In a semiconductor with its lowest conduction valleys at L, a few electrons occupy the higher Γ valley. The curves below were calculated for parabolic valleys with a fixed energy gap $\Delta$ between the two edges; band tails and gap narrowing at high doping are left out. $N_L$ and $N_\Gamma$ are the effective densities of states, both proportional to $T^{3/2}$. The Boltzmann value of $n_\Gamma/n_L$ is $(N_\Gamma/N_L)\,e^{-\Delta/k_BT}$.

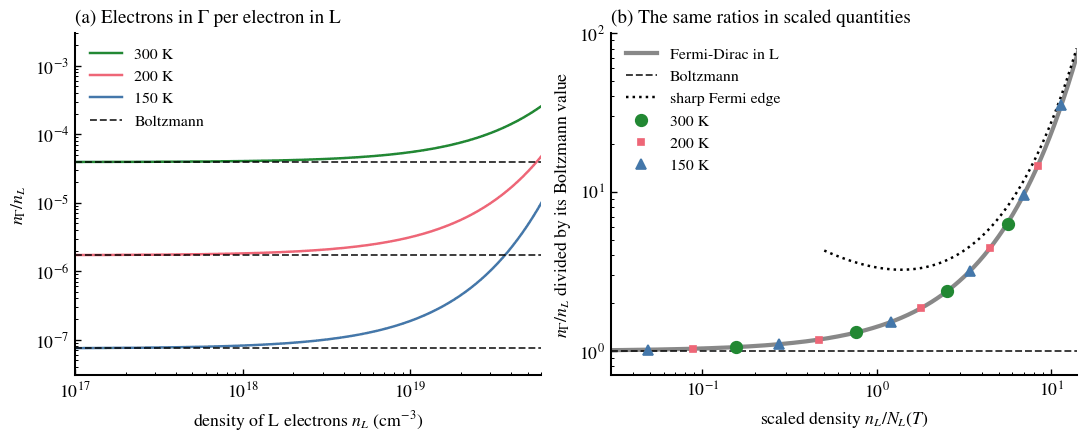

**Exercise.** At 120 K, a temperature not drawn, doping is raised until $n_\Gamma/n_L$ is ten times its Boltzmann value. Using only readings from the figure:

1. Find $n_L$ and $n_\Gamma$.
2. Check that the Γ electrons are still non-degenerate.

**Solution**

**1.** In panel (b) all temperatures share one curve, so a tenfold enhancement always occurs at the same $n_L/N_L$. The density needed therefore scales as $T^{3/2}$. In panel (a) the 150 K curve stands one decade above its dashed line at $n_L\approx2.6\times10^{19}$ cm⁻³. At 120 K:

$$n_L\approx2.6\times10^{19}\,(120/150)^{3/2}\approx1.9\times10^{19}\ \text{cm}^{-3}.$$

The dashed lines are equally spaced, each about 23 times below the last, because 300, 200 and 150 K are equal steps of $1/600$ K⁻¹ in $1/T$. The next step is 120 K, so its Boltzmann value is $7.5\times10^{-8}/23\approx3.3\times10^{-9}$. Ten times this gives

$$n_\Gamma\approx3.3\times10^{-8}\times1.9\times10^{19}\approx6\times10^{11}\ \text{cm}^{-3}.$$

**2.** Let the Fermi level lie $\eta k_BT$ above the L edge. If Γ is non-degenerate, $n_\Gamma=N_\Gamma e^{\eta-\Delta/k_BT}$, and the height in panel (b) equals $e^\eta/(n_L/N_L)$. The grey curve reaches 10 at $n_L/N_L\approx7$, so $\eta\approx\ln70\approx4.2$.

One dashed-line step gives $\Delta/(k_B\cdot600\ \text{K})=\ln23$, hence $\Delta/k_BT=5\ln23\approx15.7$ at 120 K. The Γ edge lies more than $11\,k_BT$ above the Fermi level: L is degenerate, while Γ still holds only a Boltzmann tail, as the scaling requires.

Time and hardware: a run of the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
